\section{Time to dissolve a boron-rich layer in an inert drive-in}

\subsection{Premises and notation}

A boron-rich layer lies on silicon that already contains boron from a predeposition. The drive-in consumes the layer, and the quantity sought is the time for which the layer holds the silicon surface at the solubility. The derivation uses the following premises.

\begin{enumerate}
\item The silicon occupies the half-space $x\ge 0$, and all quantities depend on depth $x$ and time $t$ alone. The boundary stays at $x=0$: recession of the silicon and displacement by material released from the layer are neglected.
\item Predeposition and drive-in run at the same temperature. The boron diffusivity $D$ and the solubility $C_s$ are constants. The clock $t$ counts time at this temperature, and diffusion during heating and cooling is neglected.
\item While any of the layer remains, it covers the surface uniformly and is in local equilibrium with the silicon, so that $C(0,t)=C_s$, where $C(x,t)$ is the number of dissolved boron atoms per volume.
\item The predeposition ends at $t=t_0>0$. The silicon then holds the profile
\begin{equation}
C(x,t_0)=C_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt_0}}\right),
\label{eq:initial}
\end{equation}
and the layer holds $M$ boron atoms per area, all of which can pass into the silicon. The boron already dissolved in the silicon is not counted in $M$.
\item The drive-in is inert: for $t>t_0$ no boron is supplied from outside, none escapes to the ambient, and no oxide grows. Boron leaves the layer by entering the silicon.
\end{enumerate}

The complementary error function is defined by
\begin{equation}
\mathrm{erfc}(\eta)=\frac{2}{\sqrt{\pi}}\int_\eta^\infty e^{-v^2}\,dv ,
\qquad \mathrm{erfc}(0)=1 .
\label{eq:erfc}
\end{equation}
The drive-in time needed to exhaust the layer is called $\tau$, and $t_1=t_0+\tau$ is the corresponding reading of the clock.

\subsection{The profile while the layer remains}

With constant $D$, conservation of boron and Fick's first law give
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},
\qquad C(0,t)=C_s,\qquad C\to 0 \ \text{as}\ x\to\infty ,
\label{eq:problem}
\end{equation}
for $t_0<t<t_1$, with Eq.~\eqref{eq:initial} as the initial condition. The proposed solution is the same error-function profile with a running clock,
\begin{equation}
C(x,t)=C_s\,\mathrm{erfc}(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
\label{eq:profile}
\end{equation}
To verify it, use $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. Since the derivative of $\mathrm{erfc}(\eta)$ is $-2e^{-\eta^2}/\sqrt{\pi}$,
\begin{align}
\frac{\partial C}{\partial t}&=\frac{C_s\,\eta\,e^{-\eta^2}}{\sqrt{\pi}\,t},\\
\frac{\partial C}{\partial x}&=-\frac{C_s\,e^{-\eta^2}}{\sqrt{\pi Dt}},
\label{eq:gradient}\\
D\,\frac{\partial^2 C}{\partial x^2}&=\frac{C_s\,\eta\,e^{-\eta^2}}{\sqrt{\pi}\,t} .
\end{align}
The first and third lines agree, so the diffusion equation is satisfied. At $x=0$ the profile equals $C_s$, at large depth it vanishes, and at $t=t_0$ it reduces to Eq.~\eqref{eq:initial}.

It is also the sole solution among those for which the difference $w$ of any two solutions is square-integrable in $x$ and satisfies $w\,\partial w/\partial x\to0$ at infinity. Such a difference obeys the diffusion equation with $w(0,t)=0$ and $w(x,t_0)=0$. Multiplication by $w$ and integration by parts give
\begin{equation}
\frac{d}{dt}\int_0^\infty \frac{w^2}{2}\,dx
= D\left[w\,\frac{\partial w}{\partial x}\right]_0^\infty
-D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx
=-D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx\le 0 .
\end{equation}
The integral on the left starts at zero, cannot be negative and cannot grow. Hence $w=0$ throughout. The drive-in therefore continues the predeposition profile without a break for as long as the layer lasts.

\subsection{Boron balance of the layer}

The flux into the silicon, counted positive toward increasing $x$, follows from Eq.~\eqref{eq:gradient} at $x=0$:
\begin{equation}
J(t)=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}
=C_s\sqrt{\frac{D}{\pi t}} .
\label{eq:flux}
\end{equation}
Let $m(t)$ be the areal boron content of the layer during the drive-in. By the inert premise, $dm/dt=-J(t)$ with $m(t_0)=M$. Integration gives
\begin{equation}
m(t)=M-\int_{t_0}^{t}C_s\sqrt{\frac{D}{\pi t'}}\,dt'
=M-2C_s\sqrt{\frac{D}{\pi}}\left(\sqrt{t}-\sqrt{t_0}\right).
\label{eq:balance}
\end{equation}
The right-hand side decreases strictly and without bound as $t$ grows, so it passes through zero once. That passage defines $t_1$. Setting $m(t_1)=0$ and solving for the square root,
\begin{equation}
\sqrt{t_1}=\sqrt{t_0}+\frac{M\sqrt{\pi}}{2C_s\sqrt{D}} .
\label{eq:root}
\end{equation}
Both terms on the right are positive, so squaring introduces no ambiguity. Subtraction of $t_0$ yields the result
\begin{equation}
\boxed{\;
\tau=\left[\sqrt{t_0}+\frac{M\sqrt{\pi}}{2C_s\sqrt{D}}\right]^2-t_0
\;}
\label{eq:result}
\end{equation}
or, with the square expanded,
\begin{equation}
\tau=\frac{M}{C_s}\sqrt{\frac{\pi t_0}{D}}+\frac{\pi M^2}{4C_s^2D} .
\label{eq:expanded}
\end{equation}

\subsection{Saturation ends when the layer is exhausted}

Equation~\eqref{eq:result} gives the time at which the layer is used up. That the surface leaves saturation at once is a separate statement, which follows from the next stage of the drive-in. For $t=t_1+u$ with $u>0$ there is no source and no loss, so $\partial C/\partial x=0$ at $x=0$. Reflecting the profile at $t_1$ evenly about $x=0$ satisfies this condition by symmetry. Convolution with the Gaussian kernel of the diffusion equation, evaluated at the surface, gives
\begin{equation}
C(0,t_1+u)=\frac{1}{\sqrt{\pi Du}}\int_0^\infty C(x,t_1)\,e^{-x^2/(4Du)}\,dx .
\label{eq:after}
\end{equation}
The weight multiplying $C(x,t_1)$ is positive and integrates to one over the half-space. Because $C(x,t_1)<C_s$ for every $x>0$, the surface concentration is below $C_s$ for every $u>0$.

The integral can be evaluated. For $a,b>0$ define
\begin{equation}
K(a)=\int_0^\infty \mathrm{erfc}(ax)\,e^{-b^2x^2}\,dx .
\end{equation}
Differentiation under the integral gives
\begin{equation}
\frac{dK}{da}=-\frac{2}{\sqrt{\pi}}\int_0^\infty x\,e^{-(a^2+b^2)x^2}dx
=-\frac{1}{\sqrt{\pi}\,(a^2+b^2)} .
\end{equation}
Since $K\to0$ as $a\to\infty$, integration from $a$ to infinity yields $K(a)=\arctan(b/a)/(b\sqrt{\pi})$. With $a=1/(2\sqrt{Dt_1})$ and $b=1/(2\sqrt{Du})$, Eq.~\eqref{eq:after} becomes
\begin{equation}
C(0,t_1+u)=\frac{2C_s}{\pi}\arctan\sqrt{\frac{t_1}{u}} .
\label{eq:arctan}
\end{equation}
This tends to $C_s$ as $u\to0$ and decreases for $u>0$. The surface concentration is thus continuous at $t_1$, and $\tau$ is the full duration of saturation in the drive-in.

\subsection{Layer content compared with the predeposited dose}

The boron dissolved during the predeposition is
\begin{equation}
Q_0=\int_0^\infty C(x,t_0)\,dx
=2C_s\sqrt{Dt_0}\int_0^\infty\mathrm{erfc}(\eta)\,d\eta
=2C_s\sqrt{\frac{Dt_0}{\pi}} ,
\label{eq:dose}
\end{equation}
where integration by parts gives $\int_0^\infty\mathrm{erfc}(\eta)\,d\eta=(2/\sqrt{\pi})\int_0^\infty\eta e^{-\eta^2}d\eta=1/\sqrt{\pi}$. With the ratio $r=M/Q_0$, Eq.~\eqref{eq:root} reads $\sqrt{t_1/t_0}=1+r$, and therefore
\begin{equation}
\tau=t_0\left[(1+r)^2-1\right]=t_0\,r\,(2+r) .
\label{eq:ratio}
\end{equation}

Two limits follow. For $r\to0$ the term linear in $M$ dominates Eq.~\eqref{eq:expanded}, and $\tau\to M/J(t_0)$: the layer dissolves at the flux present when the drive-in begins. For $r\to\infty$, the case of a thick layer after a very short predeposition, the quadratic term dominates:
\begin{equation}
\tau\to\tau_\infty=\frac{\pi M^2}{4C_s^2D},\qquad
\frac{\tau}{\tau_\infty}=1+\frac{2}{r}=1+\frac{2Q_0}{M} .
\label{eq:thick}
\end{equation}
The second relation holds for every $r>0$. It gives the relative lengthening caused by the boron already in the silicon. This boron makes the initial concentration gradient less steep, so the layer dissolves more slowly than it would on boron-free silicon.

The sensitivity to the layer content, at fixed $t_0$, $C_s$ and $D$, is
\begin{equation}
\frac{d\ln\tau}{d\ln M}=\frac{r}{\tau}\frac{d\tau}{dr}
=\frac{2(1+r)}{2+r} .
\label{eq:sensitivity}
\end{equation}
It rises from 1 for a small ratio toward 2 for a large one. In the thick-layer limit, doubling the boron content quadruples the dissolution time.

The ratio $r=M/Q_0$ is varied in the figure, which shows $\tau/t_0$ from Eq.~\eqref{eq:ratio} together with its limits $2r$ and $r^2$; in these scaled variables no other parameter needs to be fixed. The full result lies above both limits, following $2r$ for a small ratio and $r^2$ for a large one. The limits cross at $r=2$, where the full dissolution time is twice the value that either of them gives.

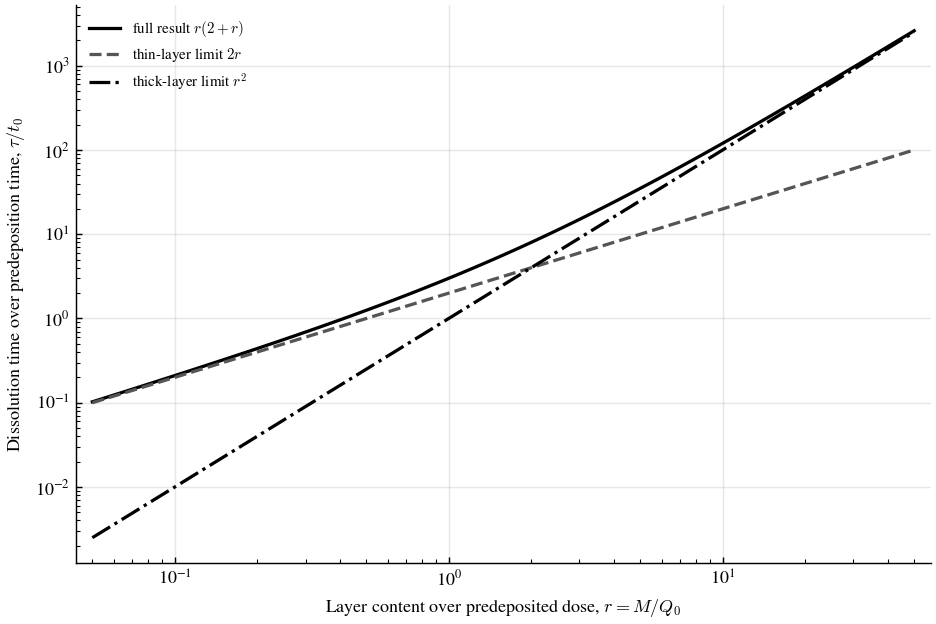

\subsection{Numerical illustration: thick layer, very short predeposition}

Consider a model silicon wafer with an assumed diffusivity $D=2\ \mathrm{nm^2\,s^{-1}}$ and an assumed solubility $C_s=0.2\ \mathrm{nm^{-3}}$. The predeposition lasts $t_0=60\ \mathrm{s}$ and leaves a layer with $M=30\ \mathrm{nm^{-2}}$.

Equation~\eqref{eq:dose} gives a predeposited dose $Q_0=2.47\ \mathrm{nm^{-2}}$, hence $r=12.1$. The layer holds more than ten times the boron already dissolved, which is the sense in which it is thick. The two terms of Eq.~\eqref{eq:root} are
\begin{equation}
\sqrt{t_0}=7.75\ \mathrm{s^{1/2}},\qquad
\frac{M\sqrt{\pi}}{2C_s\sqrt{D}}=94.0\ \mathrm{s^{1/2}} .
\end{equation}
Squaring their sum and subtracting $t_0$ gives
\begin{equation}
\tau=1.03 \times 10^{4}\ \mathrm{s} .
\end{equation}
The predeposition time is less than one hundredth of this. Even so, Eq.~\eqref{eq:thick} shows that the predeposited boron lengthens the dissolution by 16.5\% relative to $\tau_\infty=8840\ \mathrm{s}$, because the correction scales with $Q_0/M$, and thus with $\sqrt{t_0}$ at fixed $M$, $C_s$ and $D$. When the layer is exhausted, the diffusion length $\sqrt{Dt_1}$ in this model is 144 nm.